\section*{How a multistage claw pump responds when one condition is changed}

A claw pump evacuates a process chamber through $N$ identical stages in series. Each stage carries gas forward in sealed pockets, and gas leaks back through the narrow gaps around the rotors. We ask how the inlet pressure responds, in sign and in size, to a change of shaft speed, gap, exhaust pressure, temperature, gas load or number of stages. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\section{The balance of one stage}

Number the stages from the exhaust. Stage $k$ draws gas at pressure $p_k$ and delivers it at $p_{k-1}$, so that $p_0$ is the exhaust pressure and $p_N$ the inlet pressure. Gas flows are written as throughputs, pressure times volume rate. The model has four premises.

\begin{enumerate}
\item The gas is ideal and has one temperature $T$ throughout, and the pressures between stages are steady.
\item A pocket fills at $p_k$, is sealed, and delivers its whole content. The pockets carry a volume rate $S$ proportional to the shaft speed.
\item The gaps of a stage act as one slit of height $h$, width $w$ and flow length $L$, with $h\ll w,L$ and with walls treated as at rest.
\item The flow in the slit is laminar, without inertia and without slip, and the viscosity $\eta$ is independent of pressure. Section~\ref{sec:mol} adds a molecular leak.
\end{enumerate}

\paragraph{Predict.} Both pressures across a slit are doubled. By what factor does the leak grow?

\medskip
The doubled pressure difference doubles the gas velocity, and the gas is twice as dense, so the factor is four. To calculate it, let $\xi$ run along the slit from the high-pressure side and $z$ across it. The force balance $\eta\,\partial^2u/\partial z^2=dp/d\xi$, with $u=0$ on both walls, gives the velocity $u=-(dp/d\xi)\,z(h-z)/(2\eta)$. The leak throughput is
\begin{equation}
Q_{\mathrm{leak}}=p\,w\int_0^h u\,dz=-\frac{wh^3}{12\eta}\,p\,\frac{dp}{d\xi}.
\end{equation}
It is the same at every $\xi$, so integration over the length $L$ yields
\begin{equation}
Q_{\mathrm{leak}}=a\,(p_{k-1}^2-p_k^2),\qquad a=\frac{wh^3}{24\eta L}.
\label{eq:leak}
\end{equation}
In the steady state every stage passes the same net throughput $Q$, the forward transport minus the leak:
\begin{equation}
Q=Sp_k-a\,(p_{k-1}^2-p_k^2).
\label{eq:balance}
\end{equation}
Multiplying by $a/S^2$ and defining $x_k=ap_k/S$ and $q=aQ/S^2$ gives
\begin{equation}
x_k+x_k^2=x_{k-1}^2+q.
\label{eq:scaled}
\end{equation}
Except in Section~\ref{sec:load} we take $Q=0$, so that $p_N$ is the ultimate pressure of the model pump. Then
\begin{equation}
x_k+x_k^2=x_{k-1}^2,\qquad x_k=\tfrac12\left(\sqrt{1+4x_{k-1}^2}-1\right).
\label{eq:rec}
\end{equation}
The first form shows that $x_k<x_{k-1}$ and $x_k<x_{k-1}^2$.

\section{Repeated squaring}

\paragraph{Predict.} For small $x_0$, one stage gives $x_1\approx x_0^2$. Do three stages give $x_0^6$ or $x_0^8$?

\medskip
Each stage squares the result of the one before, so the exponents run $2,4,8$. To keep track of the error, write Eq.~\eqref{eq:rec} as $x_k=x_{k-1}^2/(1+x_k)$ and substitute it into itself. The divisor from stage $k$ is squared by each of the $N-k$ stages that follow:
\begin{equation}
x_N=\frac{x_0^{2^N}}{\prod_{k=1}^{N}(1+x_k)^{2^{N-k}}}.
\label{eq:product}
\end{equation}
Every $x_k$ with $k\ge1$ is below $x_0^2$, so $\ln(1+x_k)<x_0^2$. The exponents in the product add up to $2^N-1$. Therefore
\begin{equation}
x_0^{2^N}\exp\!\left[-(2^N-1)x_0^2\right]<x_N<x_0^{2^N}.
\end{equation}
When $(2^N-1)x_0^2\ll1$ the two bounds nearly coincide, and we obtain the repeated-squaring law
\begin{equation}
x_N\approx x_0^{2^N},\qquad p_N\approx p_0\left(\frac{ap_0}{S}\right)^{2^N-1}.
\label{eq:power}
\end{equation}
The condition has to involve $N$, because the first factor of the product, $(1+x_1)^{2^{N-1}}$, grows without bound as stages are added.

For the calculations take a model pump with $N=3$ and the assumed values $S=0.001\ \mathrm{m^3/s}$, $h=50\ \mu\mathrm{m}$, $w=0.3$~m and $L=20$~mm. It pumps a model process gas of assumed viscosity $\eta=2 \times 10^{-5}$~Pa\,s at $T=300$~K against $p_0=100$~kPa. Then $a=3.91 \times 10^{-9}\ \mathrm{m^3/(s\,Pa)}$ and $x_0=0.391$, and Eq.~\eqref{eq:rec} gives
\begin{equation}
p_1=34.4\ \mathrm{kPa},\qquad p_2=4.55\ \mathrm{kPa},\qquad p_3=80.8\ \mathrm{Pa}.
\end{equation}
Here $(2^N-1)x_0^2=1.07$ is not small, and Eq.~\eqref{eq:power} overestimates $p_3$ by a factor of $1.72$. We shall use that law for a first prediction and then correct its exponent.

\section{The response exponent}

\paragraph{Predict.} A small relative change of $x_0$ passes through three stages. Is it amplified by more or by less than the factor $8$ of Eq.~\eqref{eq:power}?

\medskip
By less: the divisor $1+x_k$ rises together with $x_{k-1}$ and takes back part of the increase. Differentiating Eq.~\eqref{eq:rec} gives $(1+2x_k)\,dx_k=2x_{k-1}\,dx_{k-1}$. With $x_{k-1}^2=x_k(1+x_k)$, the gain of one stage is
\begin{equation}
g_k=\frac{d\ln x_k}{d\ln x_{k-1}}=\frac{2(1+x_k)}{1+2x_k}=1+\frac{1}{1+2x_k}.
\label{eq:gain}
\end{equation}
Each gain lies between $1$ and $2$. By the chain rule the gain of the pump is $G=g_1g_2\cdots g_N$, and $1<G<2^N$. Since $p_N=(S/a)\,x_N$ and $x_0=ap_0/S$,
\begin{equation}
d\ln p_N=G\,d\ln p_0+(G-1)\,(d\ln a-d\ln S).
\label{eq:response}
\end{equation}
Both $G$ and $G-1$ are positive for any $x_0$, which fixes the sign of each response. The model pump has $g_1=1.788$, $g_2=1.966$ and $g_3=1.999$, so $G=7.03$.

For a finite change, let $R$ be the new inlet pressure divided by the old one. We have three ways to find it. The \emph{squaring estimate} uses Eq.~\eqref{eq:power}. The \emph{tangent estimate} integrates Eq.~\eqref{eq:response} with $G$ held at its starting value. The \emph{full recursion} applies Eq.~\eqref{eq:rec} to the new conditions.

\paragraph{Predict.} Is the tangent estimate too high or too low? Does the answer depend on the direction of the change?

\medskip
Raising $x_0$ raises every $x_k$ and so lowers every $g_k$. Hence $\ln x_N$ is a concave function of $\ln x_0$ and lies below its tangent on both sides. The tangent estimate of $R$ is too high for a change in either direction.

\section{Changing the shaft speed}

\paragraph{Predict.} The speed falls to $0.8$ of its value. Does the inlet pressure rise in inverse proportion to the speed, or more steeply?

\medskip
At zero net flow the pockets of each stage carry just as much as leaks back. Slower pockets need denser gas to do so, and the stage at the exhaust raises its inlet pressure roughly as $1/S$. The next stage feels the square of that rise and adds its own factor $1/S$, giving $1/S^3$. The third stage squares again and adds one more, giving $1/S^7$.

The squaring estimate is thus $R=4.77$. The tangent estimate, with exponent $-(G-1)=-6.03$, is $R=3.84$. The full recursion gives $R=3.67$, an inlet pressure of $297$~Pa. All three exceed the factor $1.25$ of inverse proportion.

\section{Changing the gap}

\paragraph{Predict.} Every gap is widened by a factor of $1.1$. Is this better or worse than the loss of speed just considered? What increase of speed would cancel it?

\medskip
The gap enters $a$ as $h^3$, and $a/S$ enters the squaring law with the power $7$, so we expect $p_3\propto h^{21}$. The ratio $a/S$ grows by $1.33$, against $1.25$ for the slower shaft, so the wider gap is worse. The squaring estimate is $R=7.40$. The tangent exponent is $3(G-1)=18.1$ and gives $R=5.60$. The full recursion gives $R=5.20$.

The compression ratio $p_0/p_N=x_0/x_N$ depends on the pump through $x_0$ and $N$ alone. Restoring $a/S$ therefore restores every pressure, and the speed must rise by the factor $1.33$.

\paragraph{Predict.} Now the gaps are widened by a factor of $3$. Can the $h^{21}$ rule still be used?

\medskip
It cannot. The new $x_0$ is $10.5$, and for $x_0>1$ Eq.~\eqref{eq:power} would put the inlet above the exhaust, contradicting $x_k<x_{k-1}$. Factoring the difference of squares in Eq.~\eqref{eq:rec} gives
\begin{equation}
x_{k-1}-x_k=\frac{x_k}{x_{k-1}+x_k}.
\end{equation}
This step is less than $\tfrac12$ and tends to $\tfrac12$ at large $x$. For $x_0\gg N$ each stage therefore subtracts a fixed pressure $S/(2a)$, and $p_N\approx p_0-NS/(2a)$. This predicts $85.8$~kPa, and the full recursion gives $86.1$~kPa.

\section{Changing the exhaust pressure}

\paragraph{Predict.} The exhaust pressure is lowered to $0.8$ of its value. Is the size of the exponent the same as for the speed?

\medskip
It is larger by one. Write $p_N=p_0\,(x_N/x_0)$. Lowering $p_0$ lowers $x_0$ and improves the compression ratio just as a faster shaft would, and it also lowers the prefactor. The squaring law gives $p_3\propto p_0^8$ and $R=0.168$. The tangent estimate, with exponent $G$, is $R=0.208$, and the full recursion gives $R=0.201$.

If $p_0$ and $S$ are multiplied by one common factor, $x_0$ stays fixed. The two large responses then cancel except for the prefactor, and $R$ equals that common factor.

\section{Changing the temperature}

Assume that the viscosity follows the hard-sphere law $\eta\propto T^{1/2}$, and hold $S$, $p_0$ and the dimensions of the slit fixed.

\paragraph{Predict.} The temperature rises from $300$~K to $360$~K. Does the inlet pressure rise or fall?

\medskip
It falls. The hotter gas is more viscous, so $a\propto T^{-1/2}$ decreases and the slit seals better. The squaring law gives $p_3\propto T^{-7/2}$ and $R=0.528$. The tangent exponent is $-(G-1)/2=-3.01$, giving $R=0.577$, and the full recursion gives $R=0.574$.

\section{Changing one stage}

\paragraph{Predict.} The gap of a single stage is widened by the factor $1.1$. Does it matter more at the inlet, next to the chamber, or at the exhaust?

\medskip
For small $x$ each stage obeys $p_k\approx(a_k/S)\,p_{k-1}^2$, where $a_k$ is its own leak coefficient. A change of $a_j$ is then squared by the $N-j$ stages between stage $j$ and the chamber. The exponents of $a_1$, $a_2$ and $a_3$ in $p_3$ are $4$, $2$ and $1$, so the exhaust stage should matter most.

To calculate the exponent, differentiate Eq.~\eqref{eq:balance} for stage $j$ at $Q=0$ and fixed $p_{j-1}$. This gives $(1+2x_j)\,d\ln p_j=d\ln a_j$, in which $1/(1+2x_j)=g_j-1$. Each later stage multiplies the change by its gain, so
\begin{equation}
W_j=\frac{\partial\ln p_N}{\partial\ln a_j}=(g_j-1)\prod_{k=j+1}^{N}g_k.
\end{equation}
The sum of the $W_j$ telescopes to $G-1$, in agreement with Eq.~\eqref{eq:response} for a change of all stages together. Solving the stage balances with one $a_j$ multiplied by $1.33$ gives the last column below, which confirms the predicted order.

\begin{center}
\begin{tabular}{lccc}
Widened stage & $W_j$ & $R$, squaring estimate & $R$, stage balances\\ \hline
1 (exhaust) & $3.10$ & $3.14$ & $2.29$\\
2 & $1.93$ & $1.77$ & $1.73$\\
3 (inlet) & $0.999$ & $1.33$ & $1.33$
\end{tabular}
\end{center}

\section{Admitting a gas load}
\label{sec:load}

\paragraph{Predict.} A process flow $Q=0.1\ \mathrm{Pa\,m^3/s}$ enters the original pump. Pockets without leakage would hold the chamber at $Q/S=100$~Pa. Is the rise above the ultimate pressure close to $Q/S$, or is it $G$ times as large?

\medskip
It is close to $Q/S$. The load enters Eq.~\eqref{eq:scaled} as an added term, so it lifts each of $p_1$, $p_2$ and $p_3$ by an amount of order $Q/S$. The gains act on relative changes, and $Q/S$ is the small fraction $0.0220$ of $p_2$. The leak into the inlet stage therefore grows little, and the rise should slightly exceed $Q/S$.

Define $D_k=dx_k/dq=S\,dp_k/dQ$. Differentiating Eq.~\eqref{eq:scaled} at fixed exhaust pressure gives
\begin{equation}
D_k=\frac{1+2x_{k-1}D_{k-1}}{1+2x_k},\qquad D_0=0.
\end{equation}
At zero load $D_3=1.04$, which predicts a rise of $D_3Q/S=104$~Pa. Solving Eq.~\eqref{eq:scaled} stage by stage gives a new inlet pressure of $185$~Pa, a rise of $104$~Pa.

\section{Adding a stage: where the squaring ends}
\label{sec:mol}

With viscous leakage alone, a fourth stage would square $x_3$ and reach $p_4=0.0255$~Pa. The mean free path, however, grows as $1/p$. Once molecules cross the slit without meeting one another, the flows in the two directions are independent, and the leak is linear in the pressure difference. We extend the model by assuming that the two kinds of leak add:
\begin{equation}
Q_{\mathrm{leak}}=a\,(p_{k-1}^2-p_k^2)+C\,(p_{k-1}-p_k),\qquad C=\kappa\,\frac{wh^2\bar v}{L}.
\end{equation}
Here $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed of molecules of mass $m$. The form of $C$ is the open area $wh$ times $\bar v$ times a passage probability taken proportional to $h/L$. We use $m=28$~amu and an assumed constant $\kappa=0.5$.

\paragraph{Predict.} As stages are added, does the compression ratio of the last stage keep growing, or does it level off?

\medskip
It levels off, because a linear leak and the pocket transport both scale with pressure, so their balance fixes a pressure ratio. With $c=C/S$, the balance at zero flow is $(1+c)x_k+x_k^2=x_{k-1}^2+cx_{k-1}$, whose positive root is
\begin{equation}
x_k=\tfrac12\left[\sqrt{(1+c)^2+4x_{k-1}(x_{k-1}+c)}-(1+c)\right].
\label{eq:mixed}
\end{equation}
The same balance can be written $x_k=(x_{k-1}-x_k)(c+x_{k-1}+x_k)$, or
\begin{equation}
\frac{p_{k-1}}{p_k}=1+\frac{1}{c+x_{k-1}+x_k}.
\label{eq:ratio}
\end{equation}
The compression ratio of a stage stays below $1+1/c$ and approaches that value as the pressures fall. The viscous leak divided by the molecular leak is $(p_{k-1}+p_k)/p_*$, with
\begin{equation}
p_*=\frac{C}{a}=\frac{24\kappa\eta\bar v}{h}.
\end{equation}
A stage therefore squares $x$ within the window $c\ll x_{k-1}\ll1$, that is, for $p_*\ll p_{k-1}\ll S/a$.

The model pump has $c=0.00893$ and $p_*=2.29$~kPa. From Eq.~\eqref{eq:mixed}, the ratios of viscous to molecular leak in stages 1 to 4 are $59.0$, $17.4$, $2.22$ and $0.0607$. The viscous leak dominates in the first three stages and the molecular leak in the fourth. Now $p_3=138$~Pa and $p_4=1.29$~Pa. The fourth stage compresses by $107$, near the ceiling of $113$ and far below the $3170$ predicted by the viscous model.

\section{The responses with both leaks}

\paragraph{Predict.} Return to three stages, and let a backing pump hold the exhaust at $100$~Pa, well below $p_*$. Which of the responses to speed, gap, exhaust pressure and temperature changes sign?

\medskip
The response to temperature does. When every $x_k\ll c$, Eq.~\eqref{eq:ratio} gives the same ratio for each stage, so
\begin{equation}
p_N\approx p_0\left(\frac{c}{1+c}\right)^N\approx p_0\left(\frac{C}{S}\right)^N,
\label{eq:mol}
\end{equation}
where the last step needs $Nc\ll1$. Since $C\propto h^2T^{1/2}$, three stages give $p_3\propto p_0\,S^{-3}h^6\,T^{3/2}$, in place of the $p_0^8\,S^{-7}h^{21}\,T^{-7/2}$ of the squaring law. Heating lowers the viscous leak through $\eta$ but raises the molecular leak through $\bar v$.

The table lists $R$ for the four changes. The column for the viscous leak repeats the results of Eq.~\eqref{eq:rec}, the two columns for both leaks come from Eq.~\eqref{eq:mixed}, and the last column is the final form of Eq.~\eqref{eq:mol}. The pressures in the heading are the exhaust pressures before the change.

\begin{center}
\begin{tabular}{lcccc}
Change & Viscous leak & Both leaks & Both leaks & Molecular\\
 & $100$ kPa & $100$ kPa & $100$ Pa & power law\\ \hline
$S\times0.8$ & $3.67$ & $3.09$ & $1.94$ & $1.95$\\
$h\times1.1$ & $5.20$ & $4.10$ & $1.77$ & $1.77$\\
$p_0\times0.8$ & $0.201$ & $0.297$ & $0.793$ & $0.8$\\
$T\times1.2$ & $0.574$ & $0.692$ & $1.30$ & $1.31$
\end{tabular}
\end{center}

At the high exhaust pressure, the molecular leak moves each factor toward $1$ and leaves every sign as the squaring law predicted. At the low exhaust pressure, all four factors lie within 2 percent of the molecular power law, and the heating that lowered the inlet pressure of the model pump now raises it.

At what exhaust pressure does the response to heating change sign? The figure shows $R$ against $p_0$ for heating from $300$~K to $360$~K, with three stages, $S=0.001\ \mathrm{m^3/s}$ and $h=50\ \mu\mathrm{m}$ held fixed. With the viscous leak alone $R$ stays below $1$ throughout, whereas with both leaks it starts from $1.30$ at $p_0=100$~Pa and falls through $1$ near $21$~kPa, well above $p_*=2.29$~kPa.

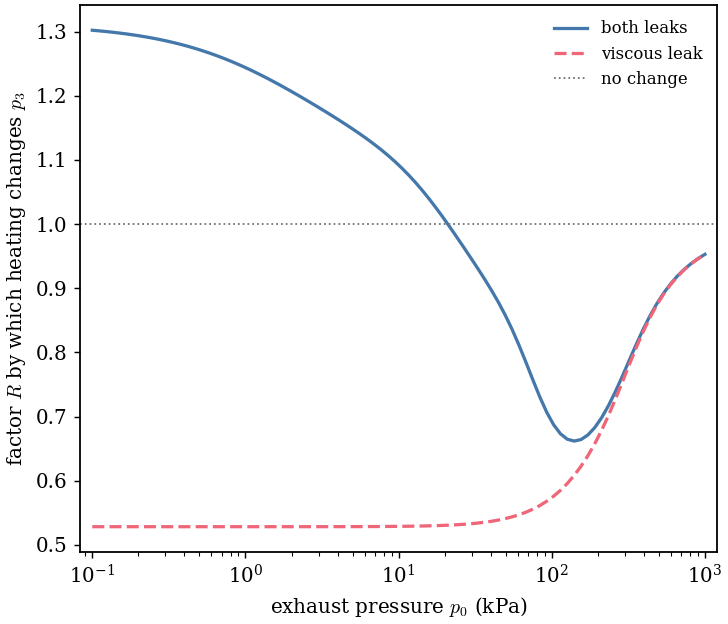

